# Back-bias coefficient of a thin-film SOI transistor with a finite charge centroid

## Model and conventions

I take a long n-channel transistor with an undoped silicon film of thickness $t_{si}$. The depth $x$ runs from $x=0$ at the gate oxide to $x=t_{si}$ at the buried oxide (BOX). Under the BOX, of thickness $t_{box}$, lies a ground plane that I treat as an ideal conductor. The gate is an ideal conductor too.

The BOX has permittivity $\varepsilon_{ox}$. The gate dielectric enters through its equivalent thickness EOT, referred to the same $\varepsilon_{ox}$. I write $r=\varepsilon_{si}/\varepsilon_{ox}$.

The source is grounded and the drain voltage is small, so the electron Fermi level is flat across and along the film. The voltages $V_G$ and $V_B$ of gate and ground plane are counted from the source. Work-function differences are constant offsets, which I remove by writing

$$U_G=V_G-V_{0G},\qquad U_B=V_B-V_{0B}.$$

Here $U_G$ and $U_B$ are the electrostatic potentials at the two conductor surfaces, on the same scale as the potential $\phi(x)$ in the film. Oxides and interfaces carry no charge. Forward back bias means $V_B>0$, reverse back bias means $V_B<0$. I use the positive coefficient

$$\kappa=-\frac{dV_T}{dV_B}.$$

## Problem 1: a charge sheet inside the film

**Problem.** All inversion electrons sit in a sheet at depth $x_c$. Threshold is the state in which the sheet has a prescribed potential $\phi_c$ and a prescribed charge $-Q$ per area. Find $dV_T/dV_B$ at fixed $x_c$.

**Solution.** Between the gate and the sheet there is no charge, so the displacement $D$ is constant there. The potential drop is the sum of the drops in the dielectric and in the silicon above the sheet:

$$U_G-\phi_c=D\left(\frac{\mathrm{EOT}}{\varepsilon_{ox}}+\frac{x_c}{\varepsilon_{si}}\right).$$

The front capacitance per area is therefore

$$C_f=\frac{\varepsilon_{ox}}{\mathrm{EOT}+x_c/r}.$$

The same step on the other side, where the silicon path has length $t_{si}-x_c$, gives

$$C_b=\frac{\varepsilon_{ox}}{t_{box}+(t_{si}-x_c)/r}.$$

Gauss's law at the sheet reads

$$C_f(U_G-\phi_c)+C_b(U_B-\phi_c)=Q.$$

I vary both voltages and hold $\phi_c$, $Q$ and $x_c$ fixed. Then $C_f\,dV_G+C_b\,dV_B=0$, and the gate voltage that keeps the device at threshold follows

$$\frac{dV_T}{dV_B}=-\frac{C_b}{C_f}=-\frac{\mathrm{EOT}+x_c/r}{t_{box}+(t_{si}-x_c)/r}.$$

The silicon above the sheet counts as extra front dielectric, and the silicon below it counts as extra BOX. Moving the sheet down shifts thickness from the denominator to the numerator.

This leaves me with two questions. Real electrons in the model film are spread out, so which depth is $x_c$? And if that depth moves with $V_B$, does its motion add a term to the slope?

## Problem 2: spread-out electrons and a moving centroid

**Problem.** Replace the sheet by a Boltzmann distribution

$$n(x)=n_r\,e^{\phi(x)/v_t},\qquad v_t=\frac{k_BT}{q},$$

where $n_r$ is the density at $\phi=0$. Define threshold by a prescribed electron number per area, $\int_0^{t_{si}}n\,dx=N_T$. Neglect the mobile charge in Poisson's equation. Find the slope without assuming that the distribution keeps its shape.

**Solution.** With no charge in the film, $\phi(x)$ is linear. A small change of the two voltages therefore changes it by a linear function,

$$\delta\phi(x)=\alpha+Gx.$$

The electron number must stay at $N_T$. To first order this requires

$$0=\delta N=\frac{1}{v_t}\int_0^{t_{si}}n(x)\,(\alpha+Gx)\,dx=\frac{N_T}{v_t}\,(\alpha+Gx_c),$$

with the centroid

$$x_c=\frac{1}{N_T}\int_0^{t_{si}}x\,n(x)\,dx.$$

Hence $\alpha=-Gx_c$ and $\delta\phi(x)=G(x-x_c)$. The potential pivots about the centroid.

Continuity of displacement makes the potential gradient in either oxide $r$ times the gradient in silicon. Going outward from the two interfaces, I get

$$\delta V_G=\delta\phi(0)-rG\,\mathrm{EOT}=-G\,(x_c+r\,\mathrm{EOT}),$$

$$\delta V_B=\delta\phi(t_{si})+rG\,t_{box}=G\,(t_{si}-x_c+r\,t_{box}).$$

The ratio, with numerator and denominator divided by $r$, is

$$\boxed{\frac{dV_T}{dV_B}=-\frac{\mathrm{EOT}+x_c/r}{t_{box}+(t_{si}-x_c)/r}}$$

This answers both questions. The depth is the mean depth of the electrons at the bias in question. Its motion adds no term to the first derivative, because the condition $\delta N=0$ already includes the redistribution of the electrons. The motion does make the slope itself depend on bias.

## Problem 3: where the centroid sits

**Problem.** Express the centroid, the ground-plane voltage and the threshold voltage through one parameter, the tilt

$$u=\frac{\phi(t_{si})-\phi(0)}{v_t}.$$

**Solution.** The potential is $\phi(x)=\phi(0)+u\,v_t\,x/t_{si}$. Negative $u$ favours the front interface, positive $u$ the back interface. The electron number is

$$N_T=n_r t_{si}\,e^{\phi(0)/v_t}\,\frac{e^u-1}{u}.$$

I define a threshold potential $\psi_T$ by $N_T=n_rt_{si}\,e^{\psi_T/v_t}$. It is the potential that a flat film needs to hold $N_T$ electrons per area. Then

$$\phi(0)=\psi_T-v_t\ln\frac{e^u-1}{u}.$$

The centroid follows from the integrals of $e^{us}$ and $s\,e^{us}$ over $s=x/t_{si}$ from 0 to 1:

$$\frac{x_c}{t_{si}}=c(u)=\frac{1}{1-e^{-u}}-\frac1u .$$

At $u=0$ the limits apply: the logarithm vanishes and $c=1/2$.

Adding the potential drops in film and oxides gives both voltages at threshold:

$$U_B=\psi_T-v_t\ln\frac{e^u-1}{u}+u\,v_t\left(1+\frac{r\,t_{box}}{t_{si}}\right),$$

$$U_G=\psi_T-v_t\ln\frac{e^u-1}{u}-u\,v_t\,\frac{r\,\mathrm{EOT}}{t_{si}}.$$

As a check on Problem 2, I differentiate. The derivative of the logarithm is $c(u)$, so

$$\frac{dU_G}{dU_B}=-\frac{c+r\,\mathrm{EOT}/t_{si}}{1-c+r\,t_{box}/t_{si}}.$$

Multiplying numerator and denominator by $t_{si}/r$ returns the boxed formula.

The denominator is positive because $c<1$, so $U_B$ rises steadily with $u$. It also runs from $-\infty$ to $+\infty$. Each ground-plane voltage thus belongs to one tilt, one centroid and one threshold voltage.

## Problem 4: limits and curvature

**Problem.** Find the range of $\kappa$. Show that forward back bias shifts $V_T$ by more than reverse back bias of the same size.

**Solution.** For $u\to-\infty$ the centroid tends to 0, and for $u\to+\infty$ it tends to $t_{si}$. The two limits of the coefficient are

$$\kappa_{front}=\frac{\mathrm{EOT}}{t_{box}+t_{si}/r},\qquad \kappa_{back}=\frac{\mathrm{EOT}+t_{si}/r}{t_{box}}.$$

Between them $\kappa$ grows with the depth of the centroid:

$$\frac{d\kappa}{dx_c}=\frac{\mathrm{EOT}+t_{box}+t_{si}/r}{r\,\left[t_{box}+(t_{si}-x_c)/r\right]^2}>0.$$

So $\kappa$ lies between $\kappa_{front}$ and $\kappa_{back}$. Their ratio splits into a gate-side and a BOX-side factor:

$$\frac{\kappa_{back}}{\kappa_{front}}=\left(1+\frac{t_{si}}{r\,\mathrm{EOT}}\right)\left(1+\frac{t_{si}}{r\,t_{box}}\right).$$

When EOT is smaller than $t_{box}$, the gate-side factor is the larger one.

Next I need the direction in which the centroid moves. The derivative of $c(u)$ is the variance of $x/t_{si}$ in the electron distribution:

$$\frac{\sigma^2}{t_{si}^2}=c'(u)=\frac1{u^2}-\frac{1}{4\sinh^2(u/2)}>0.$$

Dividing $dx_c/du=\sigma^2/t_{si}$ by $dU_B/du$ gives

$$\frac{dx_c}{dV_B}=\frac{\sigma^2}{v_t\,r\,\left[t_{box}+(t_{si}-x_c)/r\right]}>0.$$

A more positive ground plane pulls the electrons down. The product of the last two derivatives in $V_B$ and $x_c$ gives the curvature,

$$\frac{d^2V_T}{dV_B^2}=-\frac{\sigma^2\,(\mathrm{EOT}+t_{box}+t_{si}/r)}{v_t\,r^2\,\left[t_{box}+(t_{si}-x_c)/r\right]^3}<0.$$

The curve $V_T(V_B)$ is concave. For a swing $S>0$ about zero bias, $\kappa$ exceeds $\kappa(0)$ on the forward side and stays below it on the reverse side. Integration over each side yields

$$V_T(0)-V_T(S)>S\,\kappa(0)>V_T(-S)-V_T(0).$$

Forward back bias is the more efficient direction. The cause is the spread $\sigma$ of the electrons: a sheet pinned at one depth would have $\sigma=0$ and a straight line for $V_T(V_B)$.

## Problem 5: coefficients of a given stack

**Problem.** A device has EOT = 1.3 nm, $t_{si}$ = 7 nm and $t_{box}$ = 25 nm. For the permittivity ratio I use the assumed value $r$ = 3.

(a) Evaluate $\kappa$ for a front channel, a centroid at mid-film and a back channel.

(b) A made-up slope reading is $\kappa$ = 100 mV/V. At which depth is the centroid?

**Solution.** (a) The whole film is worth $t_{si}/r$ = 2.33 nm of oxide. That is more than the EOT itself, so the place of the centroid matters strongly for the numerator.

| Centroid | Numerator (nm) | Denominator (nm) | $\kappa$ (mV/V) |
|---|---|---|---|
| $x_c\to0$ | 1.3 | 27.3 | 47.6 |
| $x_c=t_{si}/2$ | 2.47 | 26.2 | 94.3 |
| $x_c\to t_{si}$ | 3.63 | 25 | 145 |

The back-channel limit is 3.06 times the front-channel limit. The gate-side factor contributes 2.79 and the BOX-side factor 1.09.

(b) I solve the boxed formula for the depth:

$$x_c=\frac{r\left[\kappa\,(t_{box}+t_{si}/r)-\mathrm{EOT}\right]}{1+\kappa}.$$

The reading gives $x_c$ = 3.91 nm, which lies in the lower half of the film, nearer to the BOX. A slope reading thus acts as a depth gauge for the electrons, provided that the thicknesses and $r$ are known.

## Problem 6: the threshold shift over a back-bias swing

**Problem.** Take the stack of Problem 5 at 300 K. Assume a threshold potential $\psi_T$ = 0.42 V and a ground-plane offset $V_{0B}=0$. Find the tilt, the centroid, the coefficient and the threshold shift at $V_B=0$ and at $V_B=\pm$2 V.

**Solution.** The thermal voltage is $v_t$ = 25.9 mV. For each $V_B$ I solve the equation for $U_B$ in Problem 3 numerically for $u$. The centroid is then $t_{si}\,c(u)$, the coefficient comes from the boxed formula, and the shift is a difference of two values of $U_G$, in which the gate offset $V_{0G}$ cancels.

| $V_B$ (V) | $u$ | $x_c$ (nm) | $\kappa$ (mV/V) | $V_T(V_B)-V_T(0)$ (mV) |
|---|---|---|---|---|
| −2 | −8.17 | 0.855 | 58.6 | 135 |
| 0 | −1.44 | 2.69 | 83.1 | 0 |
| +2 | 5.54 | 5.76 | 127 | −216 |

At zero bias the centroid is already somewhat above mid-film. The film is flat, with $x_c=t_{si}/2$, when $U_B=\psi_T$. With the assumed offset this happens at $V_B$ = 0.42 V.

The forward swing lowers $V_T$ by 216 mV, an average of 108 mV/V. The reverse swing raises it by 135 mV, an average of 67.4 mV/V. In this model the forward direction is thus 1.60 times as efficient.

The tangent at zero bias would predict a shift of 166 mV in both directions. That number lies between the two computed shifts, as the inequality of Problem 4 demands. All three local coefficients also lie between the front-channel and back-channel limits of Problem 5.

The ground-plane voltage $V_B$ is varied in the plot of the local coefficient $\kappa$, with EOT = 1.3 nm, $t_{si}$ = 7 nm, $t_{box}$ = 25 nm, $r$ = 3, $\psi_T$ = 0.42 V, $V_{0B}=0$ and a temperature of 300 K held fixed. The coefficient rises steadily from reverse to forward back bias and flattens towards the front-channel limit on one side and the back-channel limit on the other.

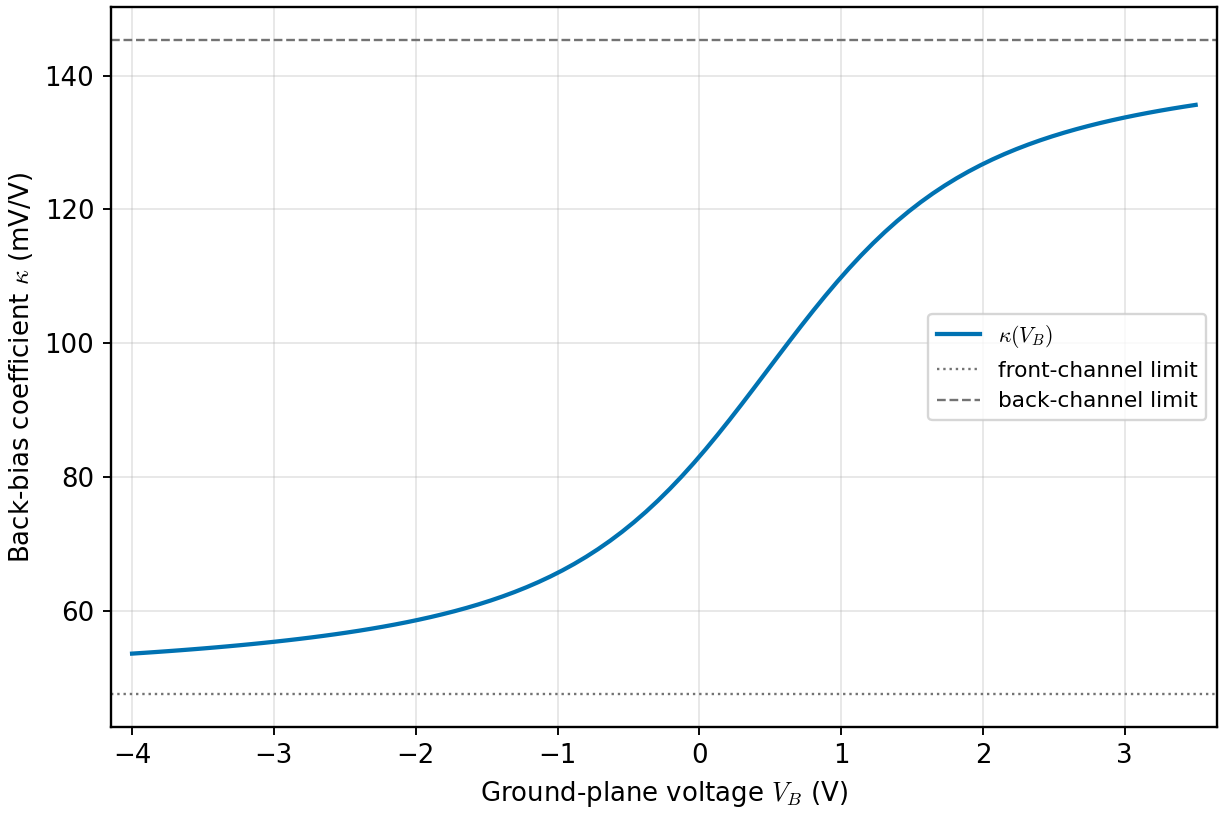

The limits depend on the three thicknesses and on $r$. The position between them depends in addition on $\psi_T$, $V_{0B}$ and temperature, which set the tilt at a given $V_B$. For this stack the coefficient therefore has to be quoted together with the back bias at which it is taken.